# Phonon backscattering at a Schottky barrier: what changes the transmitted fraction?

Electrons in n-type silicon pass the top of a Schottky barrier at a temperature $T$ of 400 K and a field $E$ of 10⁵ V/cm. I want the fraction $f_p$ that reaches the metal, and its response when I change one condition at a time.

## Model and baseline

The metal fills $x<0$, $q$ is the elementary charge, $k$ is Boltzmann's constant and $\varepsilon=\varepsilon_r\varepsilon_0$ is the semiconductor's permittivity. I treat the electron classically and take the field, of magnitude $E$, as uniform near the interface. With the image attraction, the potential energy is

$$U(x)=U_0-qEx-\frac{q^2}{16\pi\varepsilon x},$$

where $U_0$ is the barrier top without image force. Setting $U'(x)=0$ gives the position of the maximum and the barrier lowering:

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon E}},\qquad \Delta U=U_0-U(x_m)=2qEx_m.$$

I assume that the electron travels from $x_m$ to the metal along the normal, and that one optical-phonon collision on this stretch returns it. The phonons have a single energy $E_{ph}$ and the occupation $n=1/(e^{2y}-1)$, with $y=E_{ph}/2kT$.

I take the collision probability per unit length as $n/\lambda_0$ for absorption and $(n+1)/\lambda_0$ for emission. Both processes are allowed along the whole path, and $\lambda_0$ is independent of electron energy, field and temperature. Since $2n+1=\coth y$, the combined mean free path is

$$\lambda=\frac{\lambda_0}{2n+1}=\lambda_0\tanh y.$$

The surviving fraction $P$ falls with distance travelled $\ell$ as $dP/d\ell=-P/\lambda$, starting from 1. At $\ell=x_m$,

$$f_p=e^{-s},\qquad s=\frac{x_m}{\lambda}=\frac{\coth y}{\lambda_0}\sqrt{\frac{q}{16\pi\varepsilon E}}.$$

I use two compiled room-temperature values (Ioffe Institute) and hold them fixed as $T$ changes: the static dielectric constant 11.7 and the transverse optical wavenumber 517 cm⁻¹, which gives a phonon energy of 64.1 meV. For $\lambda_0$ I assume 8 nm, so the transmitted fractions below belong to this model.

The maximum lies at 1.75 nm and $\lambda$ is 5.84 nm. Hence $s$ is 0.300 and $f_p$ is 0.741.

## Predictions by reasoning

A change that multiplies $s$ by $r$ turns $f_p$ into $f_p^{\,r}$. Transmission therefore rises for $r<1$ and falls for $r>1$.

**Field.** A stronger field pushes the maximum toward the metal and shortens the exposed path. Quadrupling $E$ gives $r=1/2$, so $f_p$ rises to its square root.

**Doping.** I identify $E$ with the interface field in the depletion approximation, $E=\sqrt{2qN\psi/\varepsilon}$, for uniform donor density $N$ and band bending $\psi$. Then $x_m\propto(\varepsilon N\psi)^{-1/4}$. Tenfold doping at fixed $\psi$ raises transmission, with $r=10^{-1/4}$.

**Permittivity.** Stronger screening weakens the image force and moves the maximum toward the metal. Doubling $\varepsilon$ at fixed field gives $r=2^{-1/2}$. At fixed $N$ and $\psi$ the field also drops, leaving the smaller gain of $r=2^{-1/4}$.

**Temperature.** Heating at fixed field adds phonons and leaves $x_m$ unchanged, so transmission falls. Differentiation gives

$$\frac{\partial\ln s}{\partial\ln T}=g=\frac{2y}{\sinh 2y},\qquad 0<g<1,$$

so $s$ grows more slowly than $T$. On cooling, spontaneous emission remains, and $f_p$ approaches the ceiling $e^{-x_m/\lambda_0}$.

**Phonon energy.** Softer phonons are more strongly occupied. Halving $E_{ph}$ at fixed $\lambda_0$ lowers transmission, with $r=\tanh y/\tanh(y/2)=1+1/\cosh y$, which lies between 1 and 2.

**Coupling.** Halving $\lambda_0$ doubles the collision probability per length and squares $f_p$.

**Emission switched off.** Removing the larger of the two collision terms raises transmission, with $r=n/(2n+1)<1/2$.

## Calculated responses

For small changes,

$$\frac{\partial\ln f_p}{\partial\ln E}=\frac s2,\qquad \frac{\partial\ln f_p}{\partial\ln T}=-sg,\qquad \frac{\partial\ln f_p}{\partial\ln\lambda_0}=s.$$

At the baseline these are 0.150, −0.178 and 0.300. Because $g$ is 0.594, above one half, a small fractional rise in temperature outweighs the same fractional rise in field.

For the finite changes I evaluate the full expression for $f_p$ again:

| Change | $r$ | New $f_p$ | Change in $f_p$ (%) |
|---|---|---|---|
| Field quadrupled | 0.500 | 0.861 | +16.2 |
| Doping tenfold, fixed $\psi$ | 0.562 | 0.845 | +14.0 |
| $\varepsilon$ doubled, fixed $E$ | 0.707 | 0.809 | +9.2 |
| $\varepsilon$ doubled, fixed $N$ and $\psi$ | 0.841 | 0.777 | +4.9 |
| Heated to 500 K | 1.16 | 0.707 | -4.6 |
| Cooled to 300 K | 0.864 | 0.772 | +4.2 |
| $E_{ph}$ halved | 1.68 | 0.603 | -18.5 |
| $\lambda_0$ halved | 2 | 0.549 | -25.9 |
| Emission off | 0.135 | 0.960 | +29.7 |

Each sign agrees with my prediction. The cooling ceiling is 0.803, so quadrupling the field gains more than any cooling at the baseline field.

Transmission climbs with field and the temperature curves draw together as the exposed path shortens, as the plot of $f_p$ against $E$ shows for 300 K, 400 K and 500 K, with $\lambda_0$ held at 8 nm and $\varepsilon$ and $E_{ph}$ unchanged. At any one field, cooling can lift $f_p$ only as far as the top curve, the ceiling set by spontaneous emission. Moving along the 400 K curve from the baseline field to four times that field takes $f_p$ from 0.741 to 0.861, above the 0.803 that the ceiling allows at the baseline field.

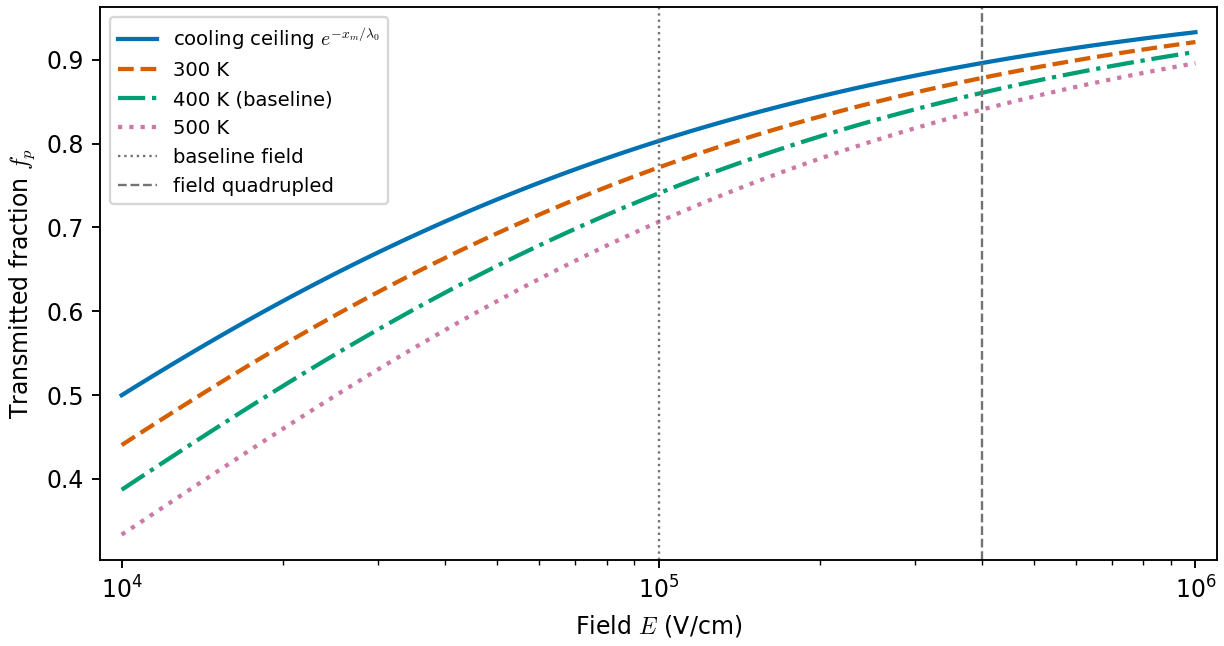

## Consequence for the current

With Boltzmann statistics, fixed $T$ and $U_0$ fixed relative to the semiconductor's Fermi level, the thermionic electron flow into the metal carries a current $J\propto f_p\,e^{\Delta U/kT}$. Since $\Delta U\propto\sqrt E$,

$$\frac{\partial\ln J}{\partial\ln E}=\frac s2+\frac{\Delta U}{2kT}.$$

The first term divided by the second is $kT/(2qE\lambda)$, which is 0.295 at the baseline. Quadrupling the field multiplies $J$ by 1.16 through reduced backscattering and by 2.77 through barrier lowering, together by 3.22. The two terms are equal at $E=kT/(2q\lambda)$, or 2.95 × 10⁴ V/cm; below that field, backscattering supplies the larger part of the current's response.